Question

The Sommerfeld–Maue function is a closed expression, while the Dirac–Coulomb scattering state is a sum over partial waves. How are the two related, wave by wave? I would like to derive the error of the phase shift with its coefficient, to see whether it depends on the energy, and to turn it into an error at a given scattering angle. How large is it for 100 MeV electrons on tungsten, with l of order E/m?

Answer

Let a be Z times the fine-structure constant and κ the Dirac angular quantum number. Each partial wave of the Sommerfeld–Maue function is the Dirac partial wave, written in the form (13) below, with γ = √(κ² − a²) replaced by |κ|. The phase shift then comes out too small by πa²/(4|κ|), to leading order in 1/|κ|. The proof uses one family of radial functions with a free index ν, which gives the Dirac wave at ν = γ and the Sommerfeld–Maue wave at ν = |κ|.

1. Premises and notation

Set ħ = c = 1. An electron of mass m and total energy E > m moves in the field of a fixed, unscreened point charge, with 0 < a < 1:

(α·P + βm − a/r)Ψ = EΨ,   P = −i∇.

The matrices α and β are in the Dirac representation, and σ denotes the Pauli matrices. Define

p = √(E² − m²),   v = p/E,   x = pr,
η = aE/p = a/v,   ζ = am/p,   λ = p/(E + m) = (E − m)/p.

With this sign convention η is positive for attraction. The definitions give

η − ζ = aλ,   η + ζ = a/λ,   η² − ζ² = a².   (1)

For κ = ±1, ±2, … write k = |κ| and s = sign κ. The spherical spinor Ω_(κ,μ) has orbital number l = k for κ > 0 and l = k − 1 for κ < 0. Its partner Ω_(−κ,μ) has orbital number L = l − s. Choose the phases so that (σ·e)Ω_(κ,μ)(e) = −Ω_(−κ,μ)(e) for a unit vector e. For a radial function R(r) one then has the standard identity

σ·P [R Ω_(κ,μ)/r] = (i/r)(dR/dr + κR/r) Ω_(−κ,μ).   (2)

Spinors without an argument are taken in the direction of r. For incidence along the unit vector n with Pauli spinor χ, put b_(κ,μ) = Ω_(κ,μ)(n)†χ and expand the two halves of Ψ as

upper = (4π/x) Σ i^l b_(κ,μ) G_κ(x) Ω_(κ,μ),
lower = (4π/x) Σ i^l b_(κ,μ) iQ_κ(x) Ω_(−κ,μ),   (3)

with sums over κ and μ. By (2), the Dirac equation becomes

G′ + κG/x = (1/λ + a/x)Q,
Q′ − κQ/x = −(λ + a/x)G,   (4)

where a prime means d/dx. The scattering state is defined as the solution that behaves as x^γ at the origin and has the incoming waves of a plane wave, apart from the logarithmic Coulomb phase:

G_κ → [S_κ (−i)^l e^(iξ) − i^l e^(−iξ)]/(2i),   ξ = x + η ln 2x.   (5)

The phase shift is half the argument of S_κ.

2. Coulomb functions of arbitrary index

Let M be Kummer's function. The regular Coulomb function of index ν, multiplied by its Coulomb phase factor, is

U_ν = 2^ν e^(πη/2) [Γ(ν+1−iη)/Γ(2ν+2)] x^(ν+1) e^(−ix) M(ν+1+iη, 2ν+2, 2ix).   (6)

I use two of its standard properties. The first is the form at large x,

U_ν → [T_ν e^(−iπν/2) e^(iξ) − e^(iπν/2) e^(−iξ)]/(2i),   (7)

with T_ν = Γ(ν+1−iη)/Γ(ν+1+iη). The second is the pair of recurrences, valid for ν > 0,

U_ν′ = (η/ν − ν/x)U_ν + (1 − iη/ν)U_(ν−1),
U_(ν−1)′ = (ν/x − η/ν)U_(ν−1) − (1 + iη/ν)U_ν.   (8)

Form the combinations

A_ν = [U_(ν−1) + iU_ν]/(2ν),
B_ν = [(ν − iη)U_(ν−1) − i(ν + iη)U_ν]/(2ν),   (9)

whose inverses are

U_(ν−1) = (ν + iη)A_ν + B_ν,   iU_ν = (ν − iη)A_ν − B_ν.   (10)

Differentiating (9), inserting (8) and collecting terms with (10) gives

A_ν′ = i(1 + η/x)A_ν + B_ν/x,
B_ν′ = −i(1 + η/x)B_ν + (ν² + η²)A_ν/x.   (11)

3. The Dirac partial waves

In (4) put G = X₊ + X₋ and Q = iλ(X₊ − X₋). Divide the second equation by iλ, and take its sum and difference with the first. With (1) the result is

X₊′ = i(1 + η/x)X₊ − (κ − iζ)X₋/x,
X₋′ = −i(1 + η/x)X₋ − (κ + iζ)X₊/x.   (12)

Try X₊ = (κ − iζ)A_ν and X₋ = −B_ν. By (11), the first of these equations holds for every ν. The second holds if ν² + η² = κ² + ζ², which by (1) means ν² = κ² − a². Its positive root is ν = γ.

Now define, for any ν > 0,

G_κ(ν) = C e^(iπ(k−ν)/2) [(κ − iζ)A_ν − B_ν],
Q_κ(ν) = iλC e^(iπ(k−ν)/2) [(κ − iζ)A_ν + B_ν],   (13)

with C = −i for κ > 0 and C = −1 for κ < 0. Near the origin (6) and (9) give A_ν ∝ x^ν and B_ν/A_ν → ν − iη. Hence G_κ(ν) is proportional to (κ − ν + iaλ)x^ν there, with a coefficient that does not vanish.

For large x introduce g(ν) = Γ(ν−iη)/Γ(ν+1+iη), so that T_ν = (ν − iη)g and T_(ν−1) = (ν + iη)g. When (7) is inserted in (9), the incoming wave cancels in A_ν and the outgoing wave cancels in B_ν:

A_ν → ½ g(ν) e^(−iπν/2) e^(iξ),   B_ν → ½ e^(iπν/2) e^(−iξ).   (14)

The prefactor in (13) therefore gives G_κ(ν) the incoming wave required by (5), whatever the value of ν. The outgoing coefficient is

S_κ(ν) = (k − isζ) e^(iπ(k−ν)) Γ(ν−iη)/Γ(ν+1+iη).   (15)

At ν = γ the functions (13) satisfy the radial equations and both boundary conditions. They are the Dirac partial waves.

4. The Sommerfeld–Maue partial waves

The Sommerfeld–Maue function is defined by

Ψ_SM = N e^(ip n·r) [1 − (i/2E) α·∇] M(iη, 1, ip(r − n·r)) u,   (16)

where N = e^(πη/2) Γ(1−iη). The free spinor u has upper half χ and lower half λ(σ·n)χ. The scalar function φ = N e^(ip n·r) M(iη, 1, ip(r − n·r)) is the Coulomb wave of Schrödinger theory with parameter η. Its known expansion is

φ = (1/x) Σ (2l + 1) i^l U_l P_l(cos θ),

where θ is the angle between r and n, and P_l is a Legendre polynomial.

Applying −i∇ to M in (16) is the same as applying P − pn to φ. The free Dirac equation gives p(α·n)u = (E − βm)u. Together these turn (16) into

Ψ_SM = (E + βm + α·P) φu/(2E).

The two halves of this spinor are

2E × upper = (E + m)φχ + λ(σ·P) φ(σ·n)χ,
2E × lower = (σ·P) φχ + pλ² φ(σ·n)χ.

By the addition theorem and the completeness of the spherical spinors at each l,

φχ = (4π/x) Σ i^l b_(κ,μ) U_l Ω_(κ,μ).

Replacing χ by (σ·n)χ changes b_(κ,μ) into −b_(−κ,μ). Relabel κ as −κ in the sum and use −i^L = is·i^l to obtain

φ(σ·n)χ = (4π/x) Σ i^l b_(κ,μ) is U_L Ω_(−κ,μ).

Applying (2) now shows that Ψ_SM has the form (3), with

2E G_κ = (E + m)U_l − s(E − m)(U_L′ − κU_L/x),
2E Q_κ = p(U_l′ + κU_l/x + sλ²U_L).   (17)

The indices l and L are k and k − 1 in one order or the other, so (8) with ν = k removes the derivatives, and the terms in 1/x cancel. Using (E − m)η/E = aλ and p(1 + λ²) = 2Eλ, one finds

κ > 0:   G_κ = U_k + aλA_k,   Q_κ = λU_(k−1) − iaA_k,
κ < 0:   G_κ = U_(k−1) − iaλA_k,   Q_κ = −λU_k − aA_k.   (18)

Compare this with (13) at ν = k. For κ > 0, equations (10) and (1) give

G_κ(k) = −i[(k − iζ)A_k − B_k] = U_k + (η − ζ)A_k,
Q_κ(k) = λ[(k − iζ)A_k + B_k] = λU_(k−1) − iλ(η + ζ)A_k.

For κ < 0 they give

G_κ(k) = (k + iζ)A_k + B_k = U_(k−1) − i(η − ζ)A_k,
Q_κ(k) = iλ[(k + iζ)A_k − B_k] = −λU_k − λ(η + ζ)A_k.

Since η − ζ = aλ and λ(η + ζ) = a, these are the four functions (18). Thus, at every radius, the Sommerfeld–Maue partial wave is (13) with γ replaced by k, while η, ζ and λ keep their values.

5. The error of one partial wave

The two waves have the same incoming part, so at large distance their difference is contained in the ratio of the outgoing coefficients. From (15),

S_κ(γ)/S_κ(k) = e^(iπ(k−γ)) g(γ)/g(k).   (19)

This ratio is the same for both signs of κ, and the energy enters it through η alone.

For the modulus, note that |g(ν)|² = 1/(ν² + η²). With (1) it follows that

|S_κ(γ)|² = 1,   |S_κ(k)|² = 1 − a²/(k² + η²).   (20)

The Sommerfeld–Maue wave thus loses the fraction a²/(k² + η²) of the incoming flux, which is an error of second order in 1/k.

For the phase, let Δ be the Dirac phase shift minus the Sommerfeld–Maue phase shift, with the argument of S_κ(ν) followed continuously in ν. In terms of the digamma function ψ,

d ln S_κ/dν = ψ(ν−iη) − ψ(ν+1+iη) − iπ.

The series for ψ gives Im ψ(ν+iη) = Σ h(ν + j), summed over j = 0, 1, 2, …, where h(y) = η/(y² + η²). Integrating the imaginary part from γ to k yields

Δ = ½ ∫ [π + w(ν)] dν,   γ ≤ ν ≤ k,   (21)

w(ν) = Σ_(j≥0) h(ν + j) + Σ_(j≥1) h(ν + j).

The function h is positive and decreasing. Its integral from ν to infinity, arctan(η/ν), therefore lies between the two sums, and these differ by h(ν). Consequently

|w(ν) − 2 arctan(η/ν)| ≤ h(ν),   0 < w(ν) < 2η/ν + η/ν².

Insert the second pair of inequalities in (21). For every k and every energy,

(π/2)(k − γ) < Δ < ½(k − γ)(π + 2η/γ + η/γ²).   (22)

The length of the interval is k − γ = a²/(k + γ) = a²/(2k) + O(1/k³). At fixed η the first inequality for w gives w = 2η/ν + O(1/ν²). Hence, for k much larger than both 1 and η,

Δ = πa²/(4k) + a²η/(2k²) + O(1/k³).   (23)

The ratio (19) has phase 2Δ and, by (20), modulus 1 + O(1/k²). The relative error of the outgoing wave is therefore

S_κ(γ)/S_κ(k) − 1 = iπa²/(2k) + O(1/k²).   (24)

Since l is k or k − 1, this is of order a²/l. Its leading term does not contain the energy. The lower bound in (22) does not contain it either, so raising the energy at fixed κ cannot remove the error. If k is instead scaled with the energy as k = E/m, the leading phase error is πa²m/(4E).

Equation (24) concerns large distances. By section 3, the ratio G_κ(γ)/G_κ(k) grows as x^(γ−k) for x → 0, so the relative error is not bounded uniformly in r.

6. The error at a small scattering angle

The spin-independent part of 4π Σ_μ Ω_(κ,μ) Ω_(κ,μ)(n)† is kP_l(cos θ). By (3) and (5), the scattering amplitude without spin flip, at θ ≠ 0, is then

2ip f = Σ [(l + 1)S_(−l−1) + l S_l] P_l(cos θ).

Such sums are understood in Abel's sense: insert ρ^l and let ρ rise to 1. With t = sin(θ/2), the Legendre expansion of a power of t reads

Σ (2l + 1) [Γ(l+1−q)/Γ(l+1+q)] P_l(cos θ) = [Γ(1−q)/Γ(q)] t^(2q−2).   (25)

It holds for 0 < Re q < 1 and extends to q = iη by analytic continuation.

At ν = k, equation (15) can be written S_κ(k) = [(E + m)T_l + (E − m)T_L]/(2E). Use the recurrence (l + 1)P_(l+1) + lP_(l−1) = (2l + 1) cos θ P_l on the terms with T_L, and then (25) with q = iη. This gives

2ip f_SM = [1 − (1 − m/E)t²] [Γ(1−iη)/Γ(iη)] t^(2iη−2).   (26)

By Stirling's formula, S_κ(k) = k^(−2iη)[1 + O(1/k)], and the ratio of gamma functions on the left of (25) is l^(−2q)[1 + O(1/l)]. According to (24), the coefficient of P_l in 2ip(f − f_SM) is therefore iπa²/2 times the coefficient in (25) with q = ½ + iη, plus a remainder O(1/l). Because |P_l| is bounded both by 1 and by (l sin θ)^(−1/2), which follows from Bernstein's inequality, the remainders sum to O(ln(1/θ)). Thus

2ip(f − f_SM) = (iπa²/2) [Γ(½−iη)/Γ(½+iη)] t^(2iη−1) + O(ln(1/θ)).

Divide by (26) and use Γ(1+iη) = iηΓ(iη). For θ → 0 at fixed a and η,

(f − f_SM)/f_SM = [πa²θ/(4η)] e^(iΦ) + O(θ² ln(1/θ)),   (27)

e^(iΦ) = Γ(½−iη)Γ(1+iη)/[Γ(½+iη)Γ(1−iη)].

The phase Φ is real, since the gamma functions occur in conjugate pairs. The leading modulus, πa²θ/(4η) = πavθ/4, equals the partial-wave error πa²/(2k) evaluated at k = 2η/θ. When η is of order one, this is the estimate a²θ with l of order 1/θ. For general η the factor 1/η has to be kept. The energy enters the leading modulus through v, which tends to 1 at high energy.

7. Tungsten at 100 MeV

Take a point charge with Z = 74, total energy E = 100 MeV and m = 0.511 MeV. Then a = 0.5400, η = 0.5400 and E/m = 195.7. The nearest integer to E/m is k = 196, for which k − γ = 7.44 × 10⁻⁴.

Write ε for the modulus of S_κ(γ)/S_κ(k) − 1. Evaluating (19) at this k and at three others gives, with phases in radians:

k = 1:   Δ = 0.3422,   πa²/(4k) = 0.2290,   ε = 0.728
k = 10:   Δ = 0.02371,   πa²/(4k) = 0.02290,   ε = 0.0475
k = 196:   Δ = 0.001171,   πa²/(4k) = 0.001168,   ε = 0.00234
k = 1000:   Δ = 2.291 × 10⁻⁴,   πa²/(4k) = 2.290 × 10⁻⁴,   ε = 4.58 × 10⁻⁴

At k = 196, Δ exceeds its leading term by the fraction 0.00176, and the second term of (23) predicts 2η/(πk) = 0.00175. The flux deficit (20) is 7.59 × 10⁻⁶. Lowering the energy to 10 MeV at the same k changes Δ by the fraction 2.3 × 10⁻⁶.

The phase-shift error Δ from (19) is plotted against k, treated as continuous, for Z = 74 at E = 100 MeV and E = 10 MeV, together with the leading term πa²/(4k). The curves for the two energies coincide on this scale, because the energy enters only through η = a/v and v is close to 1 for both. They lie above the leading term, by a factor of 1.5 at k = 1, and merge with it well before the marked value k = E/m for 100 MeV.

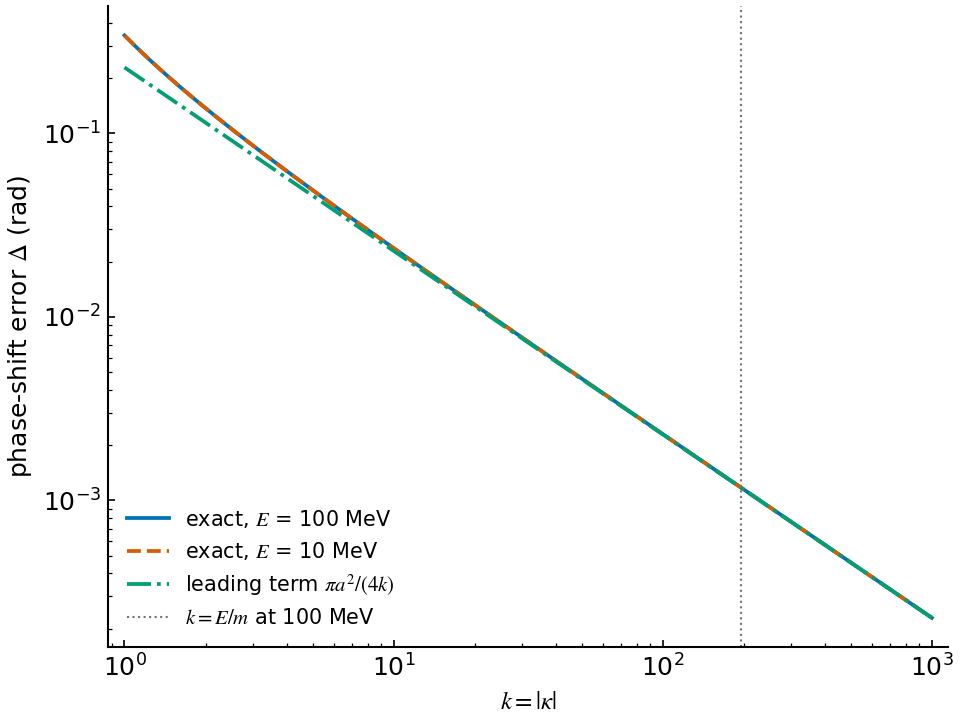

At the corresponding angle θ = m/E = 5.11 mrad, the leading term of (27) has modulus 0.00217, the partial-wave error at 2η/θ = 211. For l near E/m, the Sommerfeld–Maue phase shift is thus too small by 1.17 mrad, and the outgoing partial wave is in error by 0.234 percent.